# Removal radius of a spinning rinse film: limits and scaling

## Premises

- Steady, axisymmetric, laminar Newtonian film; $h\ll r$; no slip at the wafer, no shear at the free surface.
- Pressure gradients from gravity and surface tension dropped. Flow has forgotten the inlet.
- Velocities $(u,v,w)$ along $(r,\theta,z)$ are measured in the frame of the wafer; $v>0$ points along the rotation.
- A particle leaves where the magnitude of the wall shear stress reaches $\tau_c$.

Thin-film equations:

$$uu_r+wu_z-\frac{v^2}{r}-2\omega v-\omega^2r=\nu u_{zz}$$

$$uv_r+wv_z+\frac{uv}{r}+2\omega u=\nu v_{zz},\qquad \frac{(ru)_r}{r}+w_z=0$$

## Dimensional analysis

Radial length $L_r$ and normal length $L_z$ can be rescaled separately. Density enters through $\tau_c/\rho$.

| Quantity | Dimension |
|---|---|
| $r_c$ | $L_r$ |
| $\tau_c/\rho$ | $L_rL_z/T^2$ |
| $\nu$ | $L_z^2/T$ |
| $Q$ | $L_r^2L_z/T$ |
| $\omega$ | $1/T$ |

Five quantities and three dimensions leave two groups, $r_c/r_i$ and $s=\tau_c/\tau_i$, with

$$r_i=\frac{(3Q/2\pi)^{1/2}}{(\nu\omega)^{1/4}},\qquad \tau_i=\rho\left(\frac{3Q}{2\pi}\right)^{1/2}\omega^{5/4}\nu^{1/4}.$$

So $r_c/r_i$ is a function of $s$ alone.

## Viscous limit

Balance $\nu u_{zz}=-\omega^2r$:

$$u_0=\frac{\omega^2r}{\nu}\left(hz-\frac{z^2}{2}\right),\qquad Q=\frac{2\pi\omega^2r^2h^3}{3\nu}.$$

Hence

$$h_0=\left(\frac{3\nu Q}{2\pi\omega^2r^2}\right)^{1/3},\qquad \tau_0=\rho\omega^2rh_0=\rho\left(\frac{3\nu Q}{2\pi}\right)^{1/3}\omega^{4/3}r^{1/3}.$$

$\tau_0$ rises with $r$, so removal occurs for $r>r_c$:

$$\boxed{r_c=\frac{2\pi\tau_c^3}{3\nu Q\rho^3\omega^4}=r_is^3}$$

## Leading correction

Let $E=\omega h^2/\nu$, $\eta=z/h$, $U=\omega^2rh^2/\nu$ and $f=\eta-\eta^2/2$, so $u_0=Uf$.

**Azimuthal flow.** $\nu v_{zz}=2\omega u_0$ gives $v=2EUg$, with $g''=f$, $g(0)=g'(1)=0$:

$$g=\frac{\eta^3}{6}-\frac{\eta^4}{24}-\frac{\eta}{3}.$$

Since $g'(0)=-1/3$, the wall stress is $\tau_\theta=-\frac23E\,\rho\omega^2rh$.

**Radial inertia.** With $h\propto r^{-2/3}$, $\eta$ is constant along streamlines and $u_0\propto r^{-1/3}$ there. Thus $uu_r+wu_z=-u_0^2/(3r)$, and

$$\nu u_{zz}=-\omega^2r\left[1+E^2\left(\frac{f^2}{3}+4g\right)\right].$$

The term $v^2/r$ enters at relative order $E^4$.

**Integrate.** Once for stress, further for flow:

$$\tau_r=\rho\omega^2rh\left(1-\frac{22}{45}E^2\right),\qquad Q=\frac{2\pi\omega^2r^2h^3}{3\nu}\left(1-\frac{62}{105}E^2\right).$$

At fixed $Q$, $h=h_0(1+\frac{62}{315}E^2)$. Combining both stress components,

$$|\tau|=\tau_0\left(1-\frac{22}{315}E^2+\dots\right),\qquad E=\left(\frac{r_i}{r}\right)^{4/3}.$$

At threshold $E=s^{-4}$ to leading order. The corrected radius is

$$r_*=r_c\left(1+\frac{22}{105}s^{-8}+\dots\right),\qquad s^{-8}=\frac{\rho^8(3Q/2\pi)^4\omega^{10}\nu^2}{\tau_c^8}.$$

## Small and large parameters

Two crossovers bound the law on a wafer of radius $R$:

- **Edge, $r_c=R$.** For $r_c>R$ the viscous law predicts no removal.
- **Inertia, $s=1$.** Here $E=1$ at $r_c$: the inertial and Coriolis terms have the scale of $\omega^2r$. The expansion requires $s^{-8}\ll1$.

Raising $Q,\nu,\omega$ or $\rho$ lowers both $r_c$ and $s$. Small values therefore lead to the edge limit, large values to the inertial crossover. For $\tau_c$ the order is reversed.

Write $r_c\propto P^{-n}$, with $n=1,1,4,3$ for $P=Q,\nu,\omega,\rho$. Let $P_R$ put $r_c$ at the edge. The viscous law gives the cleaned area fraction

$$A=1-\left(\frac{P_R}{P}\right)^{2n}.$$

Just above the edge crossover, $P=P_R(1+\delta)$:

$$A=2n\delta-n(2n+1)\delta^2+\dots$$

For $P\gg P_R$, $A$ tends to 1 with deficit $(P_R/P)^{2n}$, provided $s^{-8}\ll1$ still holds. For the threshold, $\tau_c=\tau_R(1-\delta)$ gives $A=6\delta-15\delta^2+\dots$

## Numbers

Wafer diameter 200 mm, 500 rpm, 2 L/min. Assumed for the model water: $\rho=$ 1000 kg/m³, $\nu=$ 1 mm²/s. Assumed threshold: $\tau_c=$ 20 Pa.

- Rim: $h_0=$ 0.0834 mm, $\tau_0=$ 22.9 Pa, $E=$ 0.364.
- Scales: $r_i=$ 46.9 mm, $\tau_i=$ 17.8 Pa, $s=$ 1.13.
- Viscous law: $r_c=$ 66.9 mm.
- Two-term radius: $r_*=$ 72.3 mm, a shift of 8.13 %.

Crossovers, one parameter varied at a time:

| Parameter | Edge, $r_c=R$ | Inertia, $s=1$ |
|---|---|---|
| $Q$ (L/min) | 1.34 | 2.53 |
| $\nu$ (mm²/s) | 0.669 | 1.61 |
| $\omega$ (rpm) | 452 | 550 |
| $\rho$ (kg/m³) | 874 | 1130 |
| $\tau_c$ (Pa) | 22.9 | 17.8 |

The model setting lies between the two crossovers: $r_i<r_c<R$.

How far can the viscous law be trusted as the spin speed rises from the edge crossover to the inertial one? The plot shows $r_c$ and $r_*$ against spin speed at fixed $Q=$ 2 L/min, $\nu=$ 1 mm²/s, $\rho=$ 1000 kg/m³ and $\tau_c=$ 20 Pa. Both radii shrink, but the leading correction grows from 3.0 % of $r_c$ where the viscous law meets the wafer edge to 21 % at $s=1$, where the expansion parameter $s^{-8}$ is no longer small.

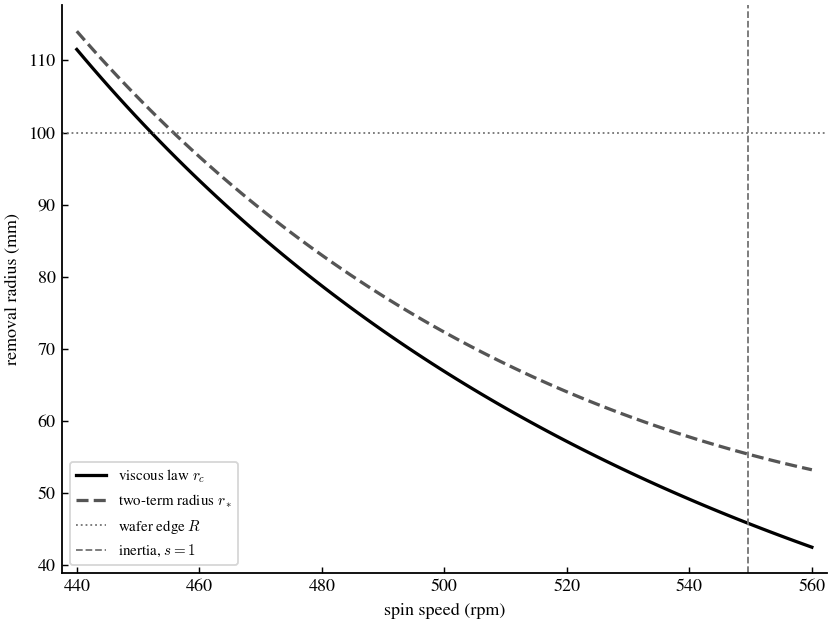

